\section*{Edge roughness and line width from the coherent orders of a chromium mask grating}

\subsection*{Readings and unknowns}

I have a grating of chromium lines with pitch $p=$ 1000 nm, illuminated at normal incidence with wavelength 0.1 nm. Order $m$ leaves at $\sin\vartheta_m=m\lambda/p$, which is 0.00120 for $m=12$. The readings below were made for this exercise and rounded as data are. They are coherent intensities in one common detector unit, with the diffuse scattering removed.

\begin{center}
\begin{tabular}{cc}
order $m$ & intensity $I_m$ \\
\hline
1 & 98500 \\
3 & 8630 \\
6 & 1600 \\
12 & 360
\end{tabular}
\end{center}

Each reading has an independent relative standard error $\varepsilon=$ 1\%. I take the pitch as free of error, and I am told that the lines are narrower than the gaps. I want the mean line width $w$, the standard deviation $\sigma$ of each edge, and the intensity scale $K$.

\subsection*{What roughness does to an order}

I use a thin scalar binary grating: the amplitude transmission is $t_s$ in the gaps and $t_s+\Delta t$ in the lines. The chromium enters through the complex contrast $\Delta t$, which I leave unknown. In the cell centred on $x=0$ the line runs from $-w/2+u$ to $w/2+v$. The displacements $u$ and $v$ are Gaussian with mean zero and standard deviation $\sigma$, and the edges keep their order. With the convention
\begin{equation}
a_m=\frac1p\int_{\rm cell} t(x)\,e^{-iq_mx}\,dx,\qquad q_m=\frac{2\pi m}{p},
\end{equation}
the uniform part $t_s$ drops out for $m\neq0$, and I get
\begin{equation}
a_m=\frac{\Delta t}{2\pi i m}\left[e^{iq_m(w/2-u)}-e^{-iq_m(w/2+v)}\right].
\end{equation}
The Gaussian average is $\langle e^{-iq_mu}\rangle=\langle e^{-iq_mv}\rangle=e^{-q_m^2\sigma^2/2}$. Each term contains one edge, so a correlation between $u$ and $v$ does not affect the mean:
\begin{equation}
\langle a_m\rangle=\Delta t\,\frac{\sin(\pi m f)}{\pi m}\,e^{-(2\pi m\sigma/p)^2/2},\qquad f=\frac wp .
\end{equation}
For $m=0$ the integral is linear in the edge positions, so $\langle a_0\rangle=t_s+f\,\Delta t$, with no trace of $\sigma$.

The mean intensity splits as $\langle|a_m|^2\rangle=|\langle a_m\rangle|^2+\langle|a_m-\langle a_m\rangle|^2\rangle$. The second term is the diffuse part, which has been removed from my readings. What remains is
\begin{equation}
I_m=K\,\frac{\sin^2(\pi m f)}{(\pi m)^2}\,e^{-(2\pi m\sigma/p)^2},
\end{equation}
where $K$ is the incident intensity in detector units times $|\Delta t|^2$. I assume the same detector response for all orders.

\subsection*{Solving for the roughness}

Orders 3, 6 and 12 double in steps, so the double-angle formula removes the sines. I set
\begin{equation}
\theta=3\pi f,\qquad S=\left(\frac{6\pi\sigma}{p}\right)^2,\qquad z=e^{3S}.
\end{equation}
The damping exponents of the three orders are $S$, $4S$ and $16S$, and the two ratios become
\begin{equation}
R_1=\frac{I_6}{I_3}=\cos^2\theta\;e^{-3S},\qquad
R_2=\frac{I_{12}}{I_6}=\cos^2 2\theta\;e^{-12S}.
\end{equation}
The first gives $\cos^2\theta=R_1z$, hence $\cos2\theta=2R_1z-1$. The second gives $|\cos2\theta|=\sqrt{R_2}\,z^2$. There are two signs to try.

If $\cos2\theta>0$, then $\sqrt{R_2}\,z^2-2R_1z+1=0$, which needs $R_1^2\ge\sqrt{R_2}$ for a real root. My data give $R_1^2=$ 0.0344 and $\sqrt{R_2}=$ 0.474, so this sign is excluded.

If $\cos2\theta<0$, then $\sqrt{R_2}\,z^2+2R_1z-1=0$. The product of its roots is negative, so there is one positive root:
\begin{equation}
z=\frac{\sqrt{R_1^2+\sqrt{R_2}}-R_1}{\sqrt{R_2}},\qquad
\sigma=\frac{p}{6\pi}\sqrt{\frac{\ln z}{3}} .
\end{equation}
I find $z=$ 1.113, $S=$ 0.0356 and $\sigma=$ 10.01 nm.

\subsection*{Choosing the line width}

The angle is still ambiguous. With $\theta_0=\arccos\sqrt{R_1z}$ between 0 and $\pi/2$, the condition $f<1/2$ leaves three candidates: $3\pi f=\theta_0$, $\pi-\theta_0$ or $\pi+\theta_0$. I let order 1 decide, through
\begin{equation}
I_1=9I_3\,\frac{\sin^2(\pi f)}{\sin^2(3\pi f)}\,e^{8S/9}.
\end{equation}

\begin{center}
\begin{tabular}{ccc}
$3\pi f$ & $w$ (nm) & predicted $I_1$ \\
\hline
$\theta_0$ & 116.6 & 1.30 × 10⁴ \\
$\pi-\theta_0$ & 216.7 & 4.00 × 10⁴ \\
$\pi+\theta_0$ & 450.0 & 9.85 × 10⁴
\end{tabular}
\end{center}

The third candidate agrees with the reading within its standard error, while the other two predict less than half of it. I keep $\theta=\pi+\theta_0$. The remaining parameter follows from order 3:
\begin{equation}
K=I_3\,\frac{(3\pi)^2e^{S}}{\sin^2\theta}.
\end{equation}

\subsection*{Carrying the errors through}

I write $x_m=\delta I_m/I_m$ for the relative error of each reading and $T=\tan\theta$. To first order, the logarithms of the two ratios give
\begin{align}
x_6-x_3&=-2T\,\delta\theta-3\,\delta S,\\
x_{12}-x_6&=-\frac{8T}{1-T^2}\,\delta\theta-12\,\delta S.
\end{align}
I eliminate first $\delta\theta$, then $\delta S$:
\begin{align}
\delta S&=\frac{4x_3+(T^2-5)x_6+(1-T^2)x_{12}}{12T^2},\\
\delta\theta&=\frac{(T^2-1)(4x_3-5x_6+x_{12})}{8T^3}.
\end{align}
The coefficients in each line sum to zero, as they must, since a common change of scale leaves both ratios alone. For independent errors the standard deviations are
\begin{align}
s_S&=\frac{\varepsilon}{12T^2}\sqrt{16+(T^2-5)^2+(T^2-1)^2},\\
s_\theta&=\varepsilon\,\frac{\sqrt{42}\,|T^2-1|}{8|T|^3}.
\end{align}
From $S\propto\sigma^2$ and $\theta=3\pi w/p$ I then have
\begin{equation}
s_\sigma=\frac{\sigma\,s_S}{2S}=\frac{p^2\,s_S}{72\pi^2\sigma},\qquad
s_w=\frac{p\,s_\theta}{3\pi}.
\end{equation}
At fixed $w$ and $\varepsilon$, $s_S$ does not depend on $\sigma$. Halving the roughness therefore doubles its absolute error in this first-order estimate.

For the scale I use $\delta K/K=x_3+\delta S-2\,\delta\theta/T$. I insert the two expressions above and collect the coefficients of $x_3$, $x_6$ and $x_{12}$ before adding squares, because $\delta S$ and $\delta\theta$ share the same readings.

\subsection*{Result}

With $T=$ 1.96, the inferred parameters and their standard errors are
\begin{itemize}
\item edge roughness: $\sigma=$ 10.01 $\pm$ 0.15 nm on each edge;
\item mean line width: $w=$ 450.0 $\pm$ 0.3 nm;
\item intensity scale: $K=$ 1.00 × 10⁶ detector units, with a relative error of 0.93\%.
\end{itemize}

At this roughness the coherent intensity is multiplied by 0.996 in order 1 and by 0.566 in order 12. The high order carries the larger roughness signal.

I also test what happens if I leave roughness out. Setting $z=1$ in $\cos^2\theta=R_1z$, on the same branch, gives $w=$ 452.8 nm. The shift of 2.8 nm exceeds five times $s_w$. The damping of the orders therefore has to be fitted together with the width, even when the width is all I want.

The plot below shows the line width that each measured intensity ratio gives for an assumed roughness, on the chosen branch and with the pitch fixed at 1000 nm. Without roughness the two ratios disagree, with 452.8 nm from $I_6/I_3$ and 442.9 nm from $I_{12}/I_6$. The curves run in opposite directions and cross at the inferred pair, $\sigma=$ 10.01 nm and $w=$ 450.0 nm.

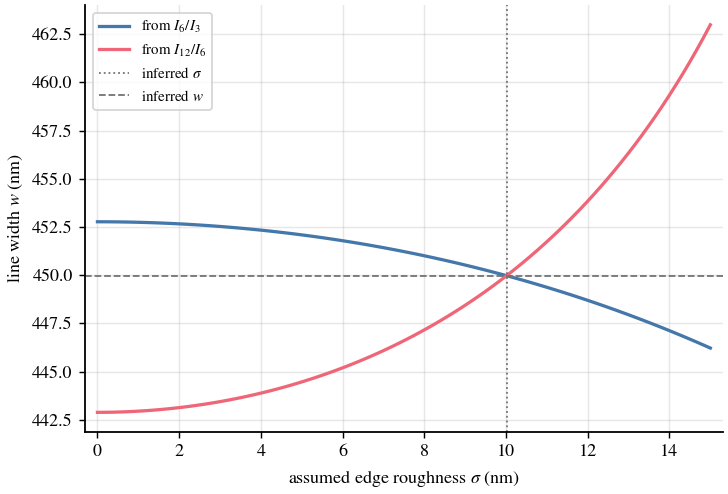

